**Exercise**

A radio wave at 60 MHz runs along a sheath, an electron-free gap of width $s$ between a perfect metal and a dense, cold, collisionless plasma. Its wavenumber $k$ follows from $\kappa^2=k^2-k_0^2$, where $k_0$ is the free-space value. A program finds $\kappa$ by repeating

$$\kappa_{\text{new}}^2=\frac{1}{|\varepsilon|}\,\sqrt{\kappa^2+\frac{1}{\delta^2}}\;\frac{\kappa}{\tanh\kappa s},$$

starting from $\kappa=k_0$. Here $\varepsilon$ is the plasma permittivity and $\delta$ its skin depth. The figure divides each iterate by the converged answer; $r\approx1/|\varepsilon|$. The extreme widths test the algorithm and do not represent real sheaths.

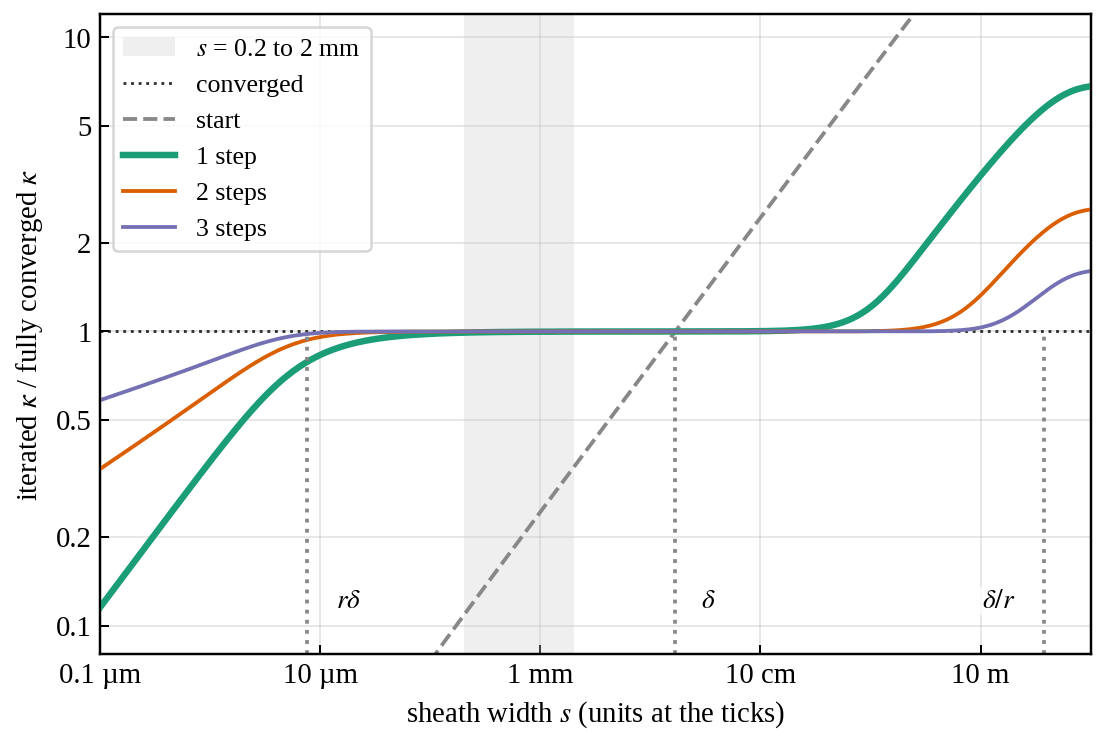

1. Read the "start" ratio at the left edge of the grey band. Where on the left half of the figure does the "1 step" curve have about the same ratio? Compare what the next update does in the two places, and explain the difference from the formula.
2. How many updates, counted from the start, bring $\kappa$ within 2% of the converged value at the left edge of the band? How many at $s=0.1$ µm?
3. Does the convergence rule you used at 0.1 µm also hold at the right edge of the figure? Which factor in the formula is responsible there?

**Solution**

**1.** The dashed line enters the band at about 0.11. The "1 step" curve has nearly this ratio at the left edge of the figure, $s=0.1$ µm. The inputs are equally wrong, but one update brings the first practically to 1 and the second only to about 0.34.

In the band, $\kappa s$ and $\kappa\delta$ are both small. Then $\kappa/\tanh\kappa s\approx1/s$ and the square root is nearly $1/\delta$, so the old $\kappa$ drops out of the right-hand side. The update forgets its input, and a better starting value would gain little.

At 0.1 µm, $\kappa s$ is still small, but the first update has already raised $\kappa\delta$ from about 0.02 to about 9. From then on the square root is approximately $\kappa$, so $\kappa_{\text{new}}^2\propto\kappa$. Each update after the first therefore replaces the ratio by its square root: $\sqrt{0.115}\approx0.34$.

**2.** In the band, one update is enough. At 0.1 µm, the "3 steps" curve starts near 0.58. Taking further square roots gives

$$0.58\to0.76\to0.87\to0.93\to0.97\to0.98.$$

That is five more updates, eight in total. A step count tuned in the band would fail here.

**3.** Yes, very nearly. At the right edge, square the "3 steps" ratio and you land on the "2 steps" curve; square that and you reach "1 step". The cause has moved to the other factor: $\kappa\delta$ is small, so the square root is constant again, but $\kappa s$ is large enough that $\tanh\kappa s\approx1$. This leaves a bare $\kappa$ in the numerator. Two different physical limits thus slow the algorithm in the same way, one from below the answer and one from above.